THE READ CYLINDER AND THE BARRIER OF A CHARGED DISLOCATION

A dislocation that traps electrons in an n-type semiconductor is a line of negative charge. It repels the mobile electrons and uncovers the positive donors around it. The depleted region is called the Read cylinder, and inside it the conduction band edge rises toward the line.

Premises and conventions

Units are SI, and q > 0 is the elementary charge, so an electron carries −q.

P1. The dislocation is a straight, infinitely long line, and r is the distance from it. It holds f extra electrons in each length c, where c is the repeat length of the crystal along the line. This charge is spread evenly along the line, and f is a given number. The number of trapped electrons per unit length is ν = f/c.

P2. The crystal is a uniform dielectric with permittivity ε = εr ε₀ in all directions perpendicular to the line. Any built-in polarisation is uniform and so contributes no volume charge.

P3. The donors are immobile, singly ionised and treated as a continuous distribution of density ND. There are no acceptors or holes.

P4. The density n of mobile electrons is a step (the depletion approximation). Inside a radius R, n = 0. Outside it, n = ND and the electric field vanishes.

The electrostatic potential φ is zero outside the cylinder. The radial field E = −dφ/dr counts as positive when it points away from the line. The potential energy of an electron is U = −qφ, which is the rise of the conduction band edge above its level in the neutral crystal.

Stop and predict: will the radius R depend on the permittivity? Will it grow or shrink when more donors are added?

Problem 1. The radius of the cylinder

Find R in terms of f, c and ND.

Solution. Draw a closed cylinder of length L, coaxial with the line and of radius larger than R. By symmetry the field has no component along the line, so no flux passes through the end faces. By P4 none passes through the curved face. Gauss's law then requires the enclosed charge to be zero.

The line contributes −qfL/c. The depleted donors contribute +qND πR²L. The shell outside R contributes nothing, because electrons and donors cancel there. Hence

πR² ND = f/c,

R = √[f/(π c ND)].   (1)

The radius follows from counting charges, so the permittivity does not enter. With more donors, a thinner cylinder holds enough positive charge: four times the donor density halves R. Four times the trapped charge doubles it.

Stop and predict: a bare line charge has a field proportional to 1/r. Do the donors strengthen or weaken that field, and what is left of it at r = R?

Problem 2. The field

Find E(r) for 0 < r ≤ R.

Solution. Shrink the Gauss cylinder to a radius r ≤ R. It encloses the whole line charge and part of the donor charge. Per unit length the enclosed charge is

Q(r) = −qf/c + qND πr².

Equation (1) gives πND = f/(cR²), so

Q(r) = −(qf/c)(1 − r²/R²).

Gauss's law reads 2πr ε E = Q(r), and therefore

E(r) = −[qf/(2π ε c)] (1/r − r/R²).   (2)

For r < R the bracket is positive and E is negative. The field points toward the line, and the force −qE on an electron points away from it.

The term 1/r is the field of the bare line. The term r/R² is the opposing field of the donors. Together they give the bare field multiplied by 1 − r²/R². At r = R/2 three quarters of the bare field remain, and at r = R the field reaches zero and joins the field-free crystal without a jump.

Stop and predict: the next step is an integration of (2). Which function comes from each of the two terms, and which sign must U have if the line repels electrons?

Problem 3. The energy of an electron

Find U(r) for 0 < r ≤ R.

Solution. Since E = −dφ/dr and φ(R) = 0, the potential is the integral of the field from r out to R:

φ(r) = ∫ E(r′) dr′, from r to R.

The two terms of (2) need the integrals

∫ dr′/r′ = ln(R/r),

∫ r′ dr′/R² = (R² − r²)/(2R²) = ½(1 − r²/R²),

both taken from r to R. Thus

φ(r) = −[qf/(2π ε c)] [ln(R/r) − ½(1 − r²/R²)].

Multiplying by −q gives the rise of the electron energy:

U(r) = [q²f/(2π ε c)] [ln(R/r) − ½(1 − r²/R²)].   (3)

Equations (1) and (3) are the central result. They hold under P1 to P4, with (3) applying for 0 < r ≤ R and U = 0 beyond.

To separate size from shape, write x = r/R and

U = U₀ g(x),   U₀ = q²f/(2π ε c),   g(x) = −ln x − ½(1 − x²).   (4)

The derivative g′(x) = −1/x + x is negative for 0 < x < 1, and g(1) = 0. So U is positive inside the cylinder and rises steadily toward the line, as repulsion requires. The logarithm is the work done against the bare line. The second term is the energy returned by the donors, and it is at most U₀/2 in magnitude.

The energy scale U₀ contains no ND. At fixed f, c and ε, a change of doping stretches the profile along r and leaves its energy scale unchanged.

Stop and predict: just inside R the field is close to zero. Does U start from the edge linearly or quadratically in the depth R − r?

Problem 4. A check and two limits

Show that (3) satisfies Poisson's equation with the correct line charge. Then find its form near the edge and near the line.

Solution. In the depleted region the charge density is +qND, so ∇²φ = −qND/ε. For U = −qφ with cylindrical symmetry this becomes

(1/r) d/dr (r dU/dr) = q²ND/ε.

From (4), r dU/dr = −U₀(1 − r²/R²). Differentiating and dividing by r gives 2U₀/R². By (1) and (4),

U₀/R² = q²ND/(2ε),   (5)

so the equation is satisfied. As r → 0, r dU/dr tends to −U₀. Since dU/dr = qE, the charge per unit length on the axis is the limit of 2πr ε E, which is −2π ε U₀/q = −qf/c, in agreement with P1.

Near the edge put x = 1 − s, where s = (R − r)/R. For 0 ≤ s < 1,

−ln(1 − s) = s + s²/2 + s³/3 + …,

½(1 − x²) = s − s²/2.

The linear terms cancel in the difference, leaving

g = s² + s³/3 + s⁴/4 + ….   (6)

The rise starts quadratically. With (5), its leading term is

U ≈ U₀s² = q²ND (R − r)²/(2ε).   (7)

Written in terms of the depth R − r, this parabola depends on the donors and the permittivity, and f enters through the position of the edge. All further terms of (6) are positive, so (7) is a lower bound on U throughout the cylinder.

Near the line, rearrange (3) as

U = U₀[ln(R/r) − ½] + U₀r²/(2R²).

The last term tends to zero as r → 0, while the logarithm grows without limit.

Stop and predict: a line of zero thickness gives an infinite energy on the axis. What must be added to the model to obtain a finite barrier? Will that barrier then be proportional to f?

Problem 5. The height of the barrier

Let the trapped electrons lie on a thin cylindrical shell of radius r₀ < R, the surface of the core, and let the donors continue through the core. Define the barrier Ub as the work needed to bring an electron from the neutral crystal to r₀. Find Ub and its dependence on f and ND.

Solution. A Gauss cylinder of radius r > r₀ encloses the same charge as before. Hence (1) is unchanged, (2) and (3) hold outside the core, and

Ub = U₀ [ln(R/r₀) − ½(1 − r₀²/R²)].   (8)

Both U₀ and R depend on f. To display the whole dependence, introduce ν₀ = πr₀²ND, the number of donors per unit length inside the core, and the constant K = q²/(4π ε). Then R²/r₀² = ν/ν₀ and U₀ = 2νK, and (8) becomes

Ub = K [ν ln(ν/ν₀) − ν + ν₀].   (9)

At fixed doping,

∂Ub/∂ν = K ln(ν/ν₀) = K ln(R²/r₀²),

which is positive because R > r₀. The barrier grows faster than in proportion to f. Doubling f doubles U₀, and it also enlarges R by √2, which lowers r₀/R and so raises g(r₀/R).

At fixed f, ν₀ is proportional to ND, so

∂Ub/∂(ln ND) = ν₀ ∂Ub/∂ν₀ = −K(ν − ν₀) = −(U₀/2)(1 − r₀²/R²).   (10)

More donors lower the barrier. The magnitude of this slope is below U₀/2, so a tenfold rise of ND lowers Ub by less than (U₀/2) ln 10, provided R stays above r₀.

The choice of core radius matters too. Subtracting (8) from the same formula with r₀/2 in place of r₀ shows that halving the core radius raises the barrier by

ΔUb = U₀ [ln 2 − 3r₀²/(8R²)].   (11)

Stop and predict: Ub is the cost of bringing one more electron to the core. Is the stored field energy per trapped electron equal to Ub, larger or smaller?

Problem 6. The barrier from the field energy

Find the field energy W per unit length stored outside the core, and show that dW/dν = Ub.

Solution. The energy density is εE²/2, and a ring of width dr has area 2πr dr. With (2),

W = ∫ (ε/2) E² 2πr dr = Kν² ∫ (1/r − 2r/R² + r³/R⁴) dr,

taken from r₀ to R. The three terms give ln(R/r₀), −(1 − r₀²/R²) and ¼(1 − r₀⁴/R⁴). Their sum yields

W = Kν² [ln(R/r₀) − ¾ + r₀²/R² − r₀⁴/(4R⁴)].   (12)

The radius R changes with ν, so substitute R²/r₀² = ν/ν₀ before differentiating:

W = K [(ν²/2) ln(ν/ν₀) − 3ν²/4 + νν₀ − ν₀²/4].

Then

dW/dν = K [ν ln(ν/ν₀) + ν/2 − 3ν/2 + ν₀] = K [ν ln(ν/ν₀) − ν + ν₀],

which is (9). The field inside the shell comes from the donors there and does not change with ν. Thus dW is the whole change of field energy when dν electrons per unit length move from the edge of the cylinder to the core, and it equals the work Ub dν.

Because W = 0 at ν = ν₀, W is the integral of Ub from ν₀ to ν. The integrand increases with ν, so W/ν < Ub. The energy per trapped electron is smaller than the barrier because the earlier electrons arrived when the barrier was lower.

Stop and predict: near R the rise of U is less than the thermal energy. Does the share of the radius taken up by this rim depend on the doping?

Problem 7. The thermal rim

Take the mobile electrons to be non-degenerate at temperature T, so that a potential energy U corresponds to the density n = ND exp(−U/kT), where k is Boltzmann's constant. Evaluate this law with the profile (3). Find a bound on the width w of the rim in which U < kT, taking the rim to lie outside the core.

Solution. The inner boundary of the rim lies at r = R − w, where

g(1 − w/R) = kT/U₀.   (13)

Since g is monotonic, there is one root. The equation contains no ND, so the share w/R is independent of doping. By (6), g exceeds (w/R)² at this point, and hence

w/R < √(kT/U₀).

Introduce the Debye length LD = √[εkT/(q²ND)]. Equation (5) gives R²kT/U₀ = 2LD², so the bound reads

w < √2 LD.   (14)

Further inside, the lower bound (7) gives

n/ND < exp[−(R − r)²/(2LD²)].

The Boltzmann density in the profile (3) thus falls at least as fast as a Gaussian in the depth. For U₀ ≫ kT this fall takes place within a small fraction of R, which is the condition for the step assumed in P4 to be consistent with the Boltzmann law.

Stop and predict: put a second dislocation nearby. If the two cylinders do not overlap, does either line change the barrier of the other?

Problem 8. Many dislocations

Identical parallel lines pierce a plane on a square lattice, with Nt lines per unit area. Find the depleted fraction of the volume, the mean density of mobile electrons, and the value of Nt at which the cylinders touch.

Solution. Each cylinder is neutral and has no field outside it. As long as the cylinders do not overlap, the sum of their separate potentials satisfies Poisson's equation and P4, and each barrier keeps the value (8).

The lattice spacing is d = 1/√Nt, so the condition is 2R ≤ d. Each line depletes an area πR². By (1) the depleted fraction is

θ = πR²Nt = f Nt/(c ND).   (15)

The rest of the crystal has n = ND, so the mean density is

⟨n⟩ = ND(1 − θ) = ND − f Nt/c.   (16)

The loss f Nt/c equals the number of trapped electrons per unit volume, as charge conservation requires. The cylinders touch when 2R = d, that is, at

Nt* = 1/(4R²) = π c ND/(4f),   (17)

where θ = π/4. Equations (15) and (16) are derived for Nt ≤ Nt*.

Stop and predict: in the application that follows, the doping is raised tenfold. Which changes by the larger factor, the radius or the barrier?

Problem 9. A threading dislocation in n-type Al₀.₂Ga₀.₈N

A threading dislocation in an n-type Al₀.₂Ga₀.₈N layer holds f = 0.5 electrons per repeat length, at T = 300 K. Represent the layer by a model obeying P1 to P4, with these assumed parameters:

repeat length c = 0.5 nm
relative permittivity εr = 9
donor density ND = 10¹⁸ cm⁻³
core radius r₀ = 1 nm
dislocation density Nt = 10⁹ cm⁻²

The alloy enters through these assumed values, so the results are those of the model.

(a) Find the radius of the Read cylinder and the energy scale U₀.
(b) Find the energy profile, the barrier and the field just outside the core.
(c) Find the thermal rim and decide whether neighbouring cylinders overlap.
(d) Repeat R and Ub for assumed donor densities of 10¹⁷ cm⁻³ and 10¹⁹ cm⁻³, and then for twice the trapped charge at the original doping.

Solution.

(a) The line holds ν = f/c = 1.00 × 10⁷ electrons per cm. Equations (1) and (4) give

R = √[f/(π c ND)] = 17.8 nm,

U₀ = q²f/(2π εr ε₀ c) = 0.320 eV.

The radius exceeds r₀, as Problem 5 requires.

(b) Equation (3) gives the following rise of the band edge, going inward:

at r = R = 17.8 nm, U = 0
at r = 3R/4 = 13.4 nm, U = 0.0221 eV
at r = R/2 = 8.92 nm, U = 0.102 eV
at r = R/4 = 4.46 nm, U = 0.294 eV
at r = R/10 = 1.78 nm, U = 0.578 eV

At the core surface, ln(R/r₀) = 2.88 and ½(1 − r₀²/R²) = 0.498. Equation (8) then gives

Ub = 0.763 eV.

More than four fifths of this rise occurs inside r = R/2. By (2), the field just outside the core has magnitude 0.319 V/nm and points toward the line. By (12), the field energy per trapped electron is W/ν = 0.342 eV, below Ub as Problem 6 showed. By (11), halving the assumed core radius would add 0.221 eV to the barrier while leaving R unchanged.

(c) The thermal energy is kT = 25.9 meV, so U₀/kT = 12.4 and Ub/kT = 29.5. The Boltzmann factor at the core surface is exp(−Ub/kT) = 1.5 × 10⁻¹³.

Solving (13) numerically gives w/R = 0.269, or w = 4.81 nm. The Debye length is LD = 3.59 nm, and w lies below the bound √2 LD = 5.07 nm of (14). The rim, which P4 counts as fully depleted, takes up a little over a quarter of the radius.

The spacing of the lines is d = 316 nm, larger than the diameter 2R = 35.7 nm, so the cylinders do not overlap. By (15) they fill 1 % of the volume, and by (16) the mean electron density is 9.90 × 10¹⁷ cm⁻³. By (17) they would touch at Nt* = 7.85 × 10¹⁰ cm⁻².

(d) A change of doping leaves U₀ fixed. Equations (1) and (8) give

for ND = 10¹⁷ cm⁻³: R = 56.4 nm, Ub = 1.13 eV
for ND = 10¹⁸ cm⁻³: R = 17.8 nm, Ub = 0.763 eV
for ND = 10¹⁹ cm⁻³: R = 5.64 nm, Ub = 0.399 eV

In all three cases r₀ < R and 2R < d. Each tenfold step divides R by √10 = 3.16, while it divides Ub by the smaller factors 1.48 and 1.91. The barrier falls by 0.368 eV and then by 0.364 eV, both below the bound (U₀/2) ln 10 = 0.368 eV that follows from (10).

Compared at the three donor densities, with U₀ = 0.320 eV held fixed, the profiles (3) in the figure have the same shape on a logarithmic r axis, and each tenfold rise of ND shifts the curve inward by the factor √10. Each starts from its barrier Ub at the left edge, the core surface r₀ = 1 nm, falls below kT = 25.9 meV in the thermal rim, and reaches zero with zero slope at its own radius R. Near the core the logarithm dominates and the curves are almost straight and parallel, which is why the two steps lower the barrier by nearly the same amount.

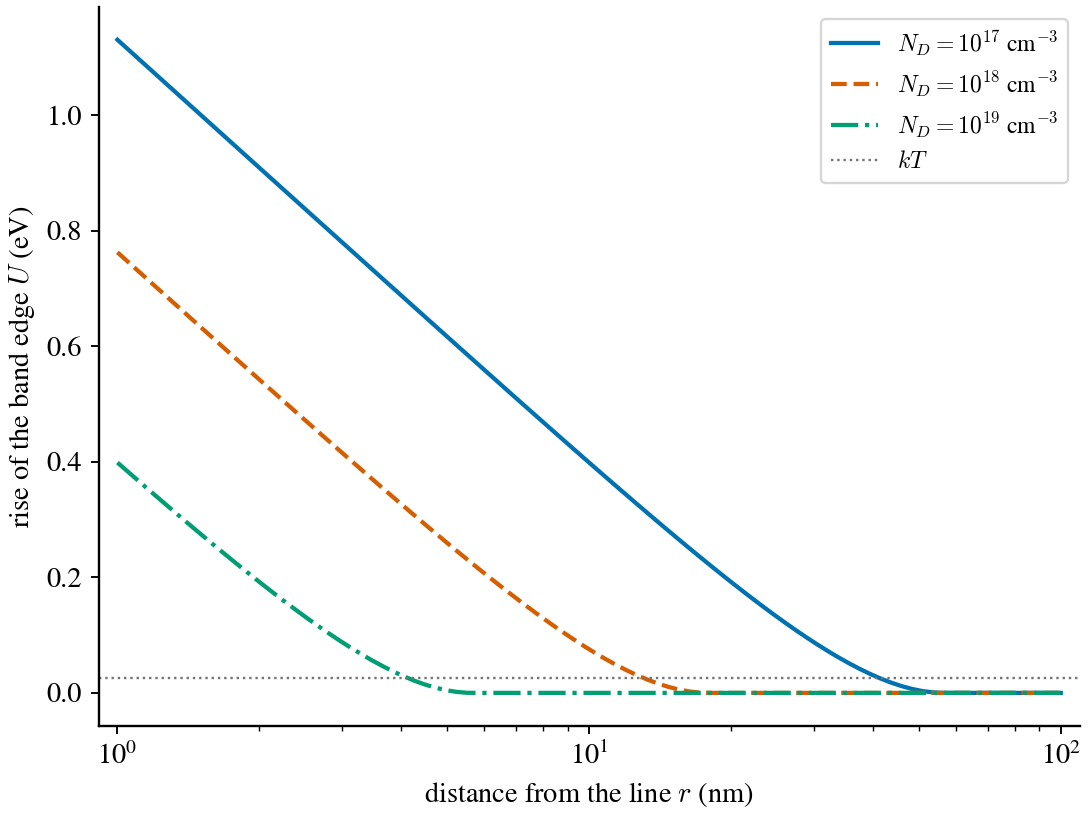

Doubling f at the original doping gives R = 25.2 nm and Ub = 1.75 eV. The barrier grows by the factor 2.29, more than twofold, because the cylinder widens as the line charge grows.

With f = 0.5 and ND = 10¹⁸ cm⁻³, the model dislocation in Al₀.₂Ga₀.₈N therefore depletes a cylinder of radius 17.8 nm, and an electron must gain 0.763 eV to pass from the neutral crystal to the surface of its core.